# How overlap amplifies a small error

In quantum chemistry an orbital is built as a sum of simple functions, each multiplied by a coefficient. If two functions are nearly alike, their difference is faint, and large coefficients are needed to make it hold a whole electron. For two normalized functions with overlap $S$, the number $s=1-S$ measures how distinct they are, and the squared coefficients of the normalized difference add up to $1/s$. In a larger set, the lowest eigenvalue $s$ of the table of overlaps plays the same part: the sum can reach $1/s$, but never exceed it.

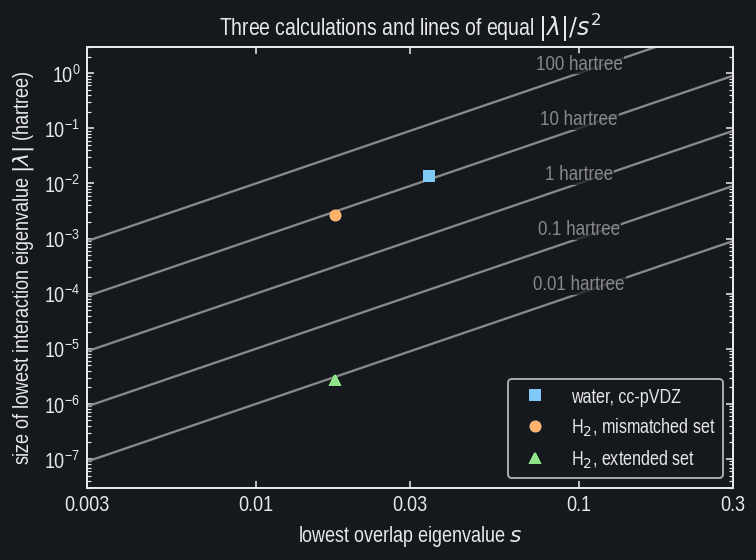

The vertical axis shows an error. Two electrons in one orbital repel each other, so their interaction energy must be positive. These Hartree–Fock calculations use a fast approximation, local density fitting, which can break that rule. Its lowest eigenvalue $\lambda$, negative here, sets a floor: if the *products* of coefficients have squares adding up to 1, the interaction energy cannot lie below $\lambda$, though it need not come near it. In a real orbital those squares can add up to as much as $1/s^2$, and the floor sinks in proportion, so

$$\text{interaction energy}\ \ge\ -\frac{|\lambda|}{s^2}.$$

Each grey line joins cases with the same limit. Follow one from $s=0.01$ to $s=0.1$: it climbs two decades while $s$ grows by one. That slope is the square in the formula.

Now compare the square with the circle. Water has an error eigenvalue about five times as large, yet both points lie close to the same grey line. The H₂ functions are less distinct, with $s$ about half as large, and halving $s$ multiplies the amplification by four. That almost makes up for the smaller eigenvalue.

The limit says how far the energy could fall, not how far it does. For H₂, whose fitting functions were deliberately mismatched, one calculation settled on a false solution with an interaction energy of $-8.05$ hartree, close to its limit. For water, a direct search found nothing below about $+0.24$ hartree.

The triangle shows a cure. Fitting functions were added for H₂, but the orbital functions stayed the same, so the point drops straight down. Count the grey lines it crosses on the way: each one means a limit ten times smaller. The limit left at the end is too small for a collapse of several hartree.

**Use it on a new case.** Imagine a set of functions with $s=0.01$ and $|\lambda|=10^{-3}$ hartree. Mark the point on the figure. Is its limit larger or smaller than that of the H₂ circle? How far must $|\lambda|$ fall, at the same $s$, to bring the limit down to 0.1 hartree?

*Answer.* The limit is larger, although $|\lambda|$ is smaller: the new point lies exactly on a grey line that the circle just fails to reach. Going straight down to the 0.1 hartree line takes two decades, to $|\lambda|=10^{-5}$ hartree.